**Notes on the symmetry of g(k,q), from the Hermitian conjugate to L–L scattering in germanium**

**Conventions for all notes.** The crystal has N cells of volume Ω with periodic boundary conditions. R is a lattice vector, κ labels the atoms of a cell, and spin is left out. A phonon ν of wavevector q and frequency ω > 0 has the displacement pattern

u_qν(Rκ) = √(ħ/2M_κω) e_κν(q) exp(iq·R),

with eigenvectors e normalised to one over a cell. ΔV[u] is the first-order change of the electron potential V under the pattern u; it is linear in u. The matrix element is

g_mnν(k,q) = ⟨m,k+q| ΔV[u_qν] |n,k⟩.

The gauge is periodic: wavevectors that differ by a reciprocal lattice vector G carry the same Bloch functions and the same e. A space-group operation S = {O|t} sends r to Or + t and acts on functions by (T_S f)(r) = f(S⁻¹r). Sk means Ok.

**Note 1. Beside "g_mn(k,q)* = g_nm(k+q,−q)": whose phase is being fixed?**

Problem 1. Derive the relation and find the condition on the phonon eigenvectors.

Solution. The derivative of V with respect to a real displacement is a Hermitian operator. Conjugating ΔV[u] therefore conjugates the coefficients in u and nothing else:

ΔV[u]† = ΔV[u*].

The conjugate pattern u_qν* contains e_κν(q)* exp(−iq·R). The dynamical matrix obeys C(−q) = C(q)*, so this is a phonon pattern at −q with the same frequency. It equals u_−qν if the phases are chosen as

e_κν(−q) = e_κν(q)*.

With this choice

g_mnν(k,q)* = ⟨n,k| ΔV[u_−qν] |m,k+q⟩ = g_nmν(k+q,−q).

The initial state on the right has wavevector k+q, which is why the first argument shifts. If the eigenvectors obey e(−q) = exp(iχ) e(q)* instead, the right side acquires the factor exp(−iχ).

When 2q is a reciprocal lattice vector, −q and q are the same point. The condition then requires e(q) to be real. Such a choice exists, because C(q) = C(−q) = C(q)* is a real symmetric matrix.

**Note 2. Beside "the modes are rotated by the phonon representation": by it, or by its conjugate?**

Problem 2. Find g(Sk,Sq) from g(k,q).

Solution. Define the matrices D and Γ by

T_S |n,k⟩ = Σ_m |m,Sk⟩ D_mn(k,S),
S u_qν = Σ_μ u_Sq,μ Γ_μν(q,S).

Here S u is the pattern carried along by S: the displacement of an atom is rotated by O and attached to the image atom. S maps atoms to atoms of the same kind and preserves frequencies, so both matrices are unitary. Moving the atoms and then applying S gives the same potential as applying S to the crystal with its displacements. Hence

T_S ΔV[u] T_S⁻¹ = ΔV[Su].

Insert T_S⁻¹T_S on both sides of ΔV in g. As matrices in the band indices,

g_ν(k,q) = Σ_μ Γ_μν(q,S) D†(k+q,S) g_μ(Sk,Sq) D(k,S).

Solve for the rotated element, using the unitarity of all three matrices:

g_μ(Sk,Sq) = Σ_ν Γ_μν(q,S)* D(k+q,S) g_ν(k,q) D†(k,S).

The phonon matrix enters conjugated. A pure lattice translation t tests this. It gives D(k) = exp(−ik·t) and Γ(q) = exp(−iq·t), and it must leave g alone. The product is

exp(iq·t) exp(−i(k+q)·t) exp(ik·t) = 1.

Without the star the result would be exp(−2iq·t), which contradicts Sk = k and Sq = q.

Unitarity also gives a gauge-free corollary: the sum of |g|² over complete degenerate sets of m, n and ν is the same at (k,q) and (Sk,Sq).

**Note 3. Beside "use symmetry to reduce the grid": one operation turns both arguments**

Problem 3. Take a chain with unit spacing, one orbital and one atom per cell, and hopping −t₀ + α(u_{R+1} − u_R) between R and R+1. For the pattern u_R = exp(iqR), without the factor √(ħ/2Mω), find g and test both relations.

Solution. Let B_R = |R+1⟩⟨R| + |R⟩⟨R+1|. The displacement u_R enters the two bonds beside atom R, so ∂H/∂u_R = α(B_{R−1} − B_R). With |k⟩ = N^(−1/2) Σ exp(ikR)|R⟩,

Σ_R exp(iqR) ⟨k+q|B_R|k⟩ = exp(−i(k+q)) + exp(ik).

The term with B_{R−1} has the extra factor exp(iq). Therefore

g(k,q) = α (exp(iq) − 1)(exp(−i(k+q)) + exp(ik)) = 2iα [sin(k+q) − sin k].

Hermiticity: g(k+q,−q) = 2iα [sin k − sin(k+q)] = g(k,q)*.

Inversion through an atom: |k⟩ becomes |−k⟩, so D = 1. Displacements change sign, so Γ = −1. Problem 2 then demands g(−k,−q) = −g(k,q), which the formula obeys. Leaving out Γ would give the wrong sign.

Turning k alone is no symmetry. At k = q = π/4, |g(k,q)| is 0.586 α, whereas |g(−k,q)| is 1.41 α. After an operation has been used to bring k into a reduced zone, q may be reduced further by those operations that keep k.

The two curves meet only at q = 0, where both vanish. They show g/(iα) for the chain against q, with k held at π/4, and the vertical line marks the q of the comparison above. A half-turn about the origin carries one curve into the other, as g(−k,−q) = −g(k,q) demands.

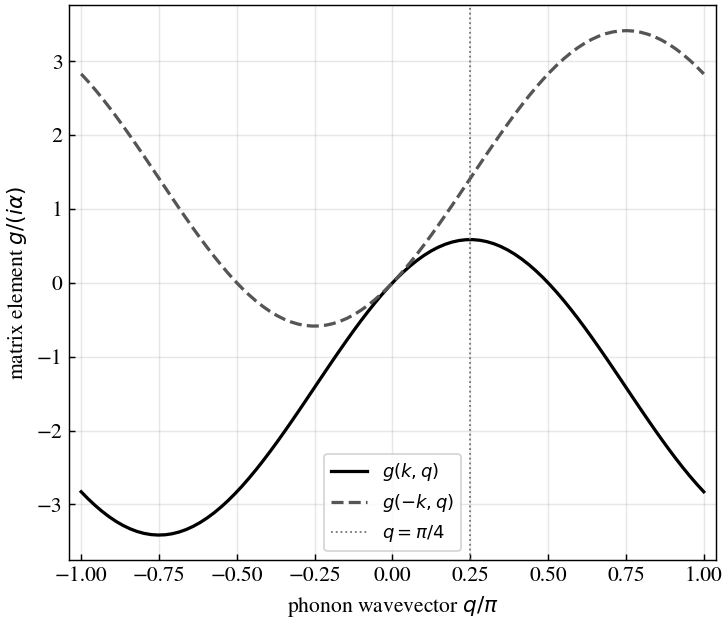

**Note 4. Beside "g is interpolated from real space": which terms may be dropped?**

Problem 4. In a smooth Wannier gauge, with Cartesian atomic displacements in place of phonon modes, write

g_mn(k,q) = Σ_{R,P} c_mn(R,P) exp(i(k·R + q·P)).

What does hermiticity require of c?

Solution. For unit Cartesian displacements the condition e(−q) = e(q)* is met. On the shifted side,

g_nm(k+q,−q) = Σ c_nm(R,P) exp(i(k·R + q·(R−P))).

The conjugate of g_mn(k,q) contains c_mn(R,P)* exp(−i(k·R + q·P)). Equal exponentials must have equal coefficients, which gives

c_mn(R,P)* = c_nm(−R,P−R).

Applying the map (R,P) → (−R,P−R) twice restores the first pair, so the terms come in partners. If both partners are kept or both dropped, the interpolated g obeys hermiticity at every k and q.

A box around the origin does not ensure this. In one dimension, take |R| ≤ 1 and |P| ≤ 1. The pair (1,−1) is inside, but its partner (−1,−2) is outside.

In the chain of Problem 3 the four coefficients are c(1,1) = α, c(−1,0) = α, c(1,0) = −α and c(−1,−1) = −α. The first two are partners, and so are the last two.

**Note 5. Beside "g vanishes unless the product contains the identity": the identity of which group?**

Problem 5. Prove the selection rule and count the free constants in g.

Solution. Let K consist of the operations that keep both k and q up to reciprocal lattice vectors. They keep k+q as well. For S in K, Problem 2 relates g to itself:

g_μ = Σ_ν Γ_μν* D(k+q) g_ν D†(k).

Read the right side as a linear map A_S acting on the array g. Lattice translations give A = 1, so A_S depends on the rotational part alone. The separate matrices D and Γ of a crystal with screw axes or glide planes may multiply with additional phases exp(−ik·t). In A_S these phases cancel, by the translation test of Problem 2. The A_S thus form an ordinary representation of the finite group of rotational parts, which has |K| elements.

Since g = A_S g for each S, g equals its average Pg, with P = (1/|K|) Σ_S A_S. P is a projector, and its trace is the dimension of the space in which g may lie:

n = (1/|K|) Σ_S χ_q(S)* χ_{k+q}(S) χ_k(S)*.

The χ are the traces of Γ and of the two D. If n = 0, then g = 0. If n > 0, the operations in K leave n complex constants free. They do not show that these constants differ from zero: operations outside K can still act through hermiticity and time reversal, as Problem 9 shows.

**Note 6. Beside "L to L by X": the common group has four elements**

Problem 6. In the diamond lattice with cubic edge a, use units of 2π/a and let k₁ = (½,½,½), k₂ = (½,½,−½), q = (0,0,1). Show that q joins the valleys and find the rotational parts in K.

Solution. k₁ + q − k₂ = (0,0,2), a reciprocal lattice vector. So q leads from k₁ to k₂.

The vectors equivalent to k₁ and of the same length are ±k₁, and likewise ±k₂ for k₂. An element O of K thus sends k₁ to ±k₁ and k₂ to ±k₂. Since k₁·k₂ = 1/4 is not zero and O preserves it, the two signs are equal.

If both are plus, O fixes the plane spanned by the two vectors, so O is the identity or the mirror m that exchanges x and y. If both are minus, O is one of these times the inversion I. All four belong to the cubic point group, and each keeps q up to a reciprocal lattice vector. Hence K has the parts E, m, I and mI.

**Note 7. Beside "both valleys have the same parity": about which point?**

Problem 7. Put the origin at the centre of a bond along [111], so that atoms A and B sit at R − τ and R + τ, with τ = (a/8)(1,1,1). Let ψ₁ at k₁ be non-degenerate, with eigenvalue p under inversion at the origin and μ under m. Let S be the twofold rotation about the z-direction through the atom A at −τ, and ψ₂ = T_S ψ₁. Find the eigenvalues of ψ₂ about the same origin.

Solution. S is a symmetry of the tetrahedral surroundings of A. It sends k₁ to −k₂, which is equivalent to k₂. It sends the origin to

c = −(a/4)(1,1,0),

the centre of another bond of A. So ψ₂ has eigenvalue p under inversion at c. Inversion at the origin is inversion at c followed by the translation −2c. On a function of wavevector k₂ this translation gives

exp(2ik₂·c) = exp(−iπ) = −1.

Hence ψ₂ has eigenvalue −p about the origin. The states have the same parity about their own bonds and opposite parities about a common point.

The mirror m contains the axis of S and commutes with it, so ψ₂ has the eigenvalue μ too.

**Note 8. Beside "count the invariants": two survive**

Problem 8. At q there are six displacement patterns, given by e_A and e_B. Which of them pass the selection rule of Problem 5?

Solution. Here exp(iq·R) = ±1, so R and −R have equal phases. Inversion exchanges the sublattices and reverses displacements. The mirror keeps each sublattice:

I: (e_A, e_B) → (−e_B, −e_A),
m: (e_A, e_B) → (m e_A, m e_B).

The traces of Γ for E, I, m, mI are 6, 0, 2, 0. From Problem 7 the product of the two electron eigenvalues is 1, −1, 1, −1. The count is

n = (6 + 0 + 2 + 0)/4 = 2.

The surviving patterns are odd under I and even under m, thus e_A = e_B with e_A in the mirror plane. One is longitudinal, along z. The other is transverse, along [110].

**Note 9. Beside "allowed by the little group": time reversal removes one more**

Problem 9. Let M[u] = ⟨ψ₂|ΔV[u]|ψ₁⟩ for real u at q. Use S, which exchanges the valleys and so lies outside K.

Solution. S applied twice is the identity, so T_S ψ₁ = ψ₂ and T_S ψ₂ = ψ₁. Covariance followed by hermiticity gives

M[u] = ⟨ψ₁|ΔV[Su]|ψ₂⟩ = M[Su]*.

S keeps each sublattice, and the lattice vectors by which it shifts the cells have no component along q. It therefore acts as e_κ → (−e_κx, −e_κy, e_κz). For a longitudinal pattern M = M*, so M is real. For a transverse pattern M = −M*, so M is imaginary.

Now let the spinless Hamiltonian be real, as time reversal implies without a magnetic field. Since −k₁ is equivalent to k₁ and ψ₁ is non-degenerate, ψ₁ can be taken real, and so can ψ₂. For real u, ΔV[u] is a real operator. Then M is real for every pattern, and the transverse M must vanish.

One pattern of the six is left: e_A = e_B along z. The parity p and the mirror eigenvalue μ have dropped out, so the result holds for every non-degenerate spinless state at L.

**Note 10. Beside "LA and LO at X": the labels are a choice of basis**

Problem 10. Apply the results to germanium, which has the diamond structure (compiled entry, Toher 2017). Take its valley state at L as non-degenerate apart from spin, an assumption of the model. Determine which X phonons scatter electrons between L valleys, and evaluate g for rigid ions.

Solution. *The modes.* S separates the longitudinal patterns from the transverse ones, since they have opposite signs under it. The fourfold rotation-reflection about A also keeps q up to a reciprocal lattice vector. It reverses the z-pattern on A and, because of the phase −1 between neighbouring layers of cells, keeps that on B. The dynamical matrix therefore has no element between z_A and z_B. Inversion makes its two diagonal elements equal. The longitudinal phonons at X form a degenerate pair, spanned by

s: e_A = e_B = z/√2 and d: e_A = −e_B = z/√2 (z the unit vector).

By Problem 9, s may couple, whereas d and all four transverse phonons do not.

*The coupling.* As a model, let the valley function be ψ₁ = √(2/NΩ) cos(k₁·r), with k₁ now in full units. The rotation S turns it into ψ₂ = −√(2/NΩ) sin(k₂·r). Their product is

ψ₂ψ₁ = −(1/NΩ) [sin(2π(x+y)/a) − sin(2πz/a)].

Let each ion carry a spherical potential v(r) rigidly with it, and let w(Q) = (1/Ω) ∫ v(r) cos(Q·r) d³r. An ion at X = (X,Y,Z) contributes

F(X) = −(1/N) [w′ sin(2π(X+Y)/a) − w sin(2πZ/a)]

to the matrix element of V, where w belongs to |Q| = 2π/a and w′ to |Q| = 2√2π/a. The sum of exp(iq·R) e_κ·∇F over all ions is the response to the pattern e. On the ions cos(2π(X+Y)/a) = 0, so the w′ term drops out. The factor cos(2πZ/a) equals exp(iq·R)/√2. The response is

(2π/a) w (e_Az + e_Bz)/√2.

It vanishes for d and for every transverse pattern, as the symmetry requires. For s it is 2πw/a, so that

g = √(ħ/2Mω) · 2πw/a.

Take the atomic mass 72.63 amu and the assumed values a = 5.7 Å, w = 1 eV and ħω = 30 meV. The displacement factor √(ħ/2Mω) is 0.0310 Å, and g = 34.1 meV. This number belongs to the model.

*The basis.* Any rotated pair, s cos θ + d sin θ and −s sin θ + d cos θ, is an equally valid set of phonons. Its couplings are g cos θ and −g sin θ. For θ = π/4 the first phonon moves sublattice A alone and the second moves B alone; each has |g| = 24.1 meV. The sum of squares stays g². Both phonons have the same frequency, so the golden-rule rate at equal occupation contains this sum and does not depend on θ.

*The other valleys.* The threefold rotation about [111] through the origin keeps k₁ and permutes the other three valleys, together with the three X points that lead to them. By the corollary of Problem 2 each of the three transitions has the same summed |g|².

The result for germanium, under the premises of a non-degenerate spinless L state and time reversal, is this: at exact L and X wavevectors, L–L scattering by one phonon can proceed through the longitudinal pair, with one free real constant, and the transverse X phonons have g = 0.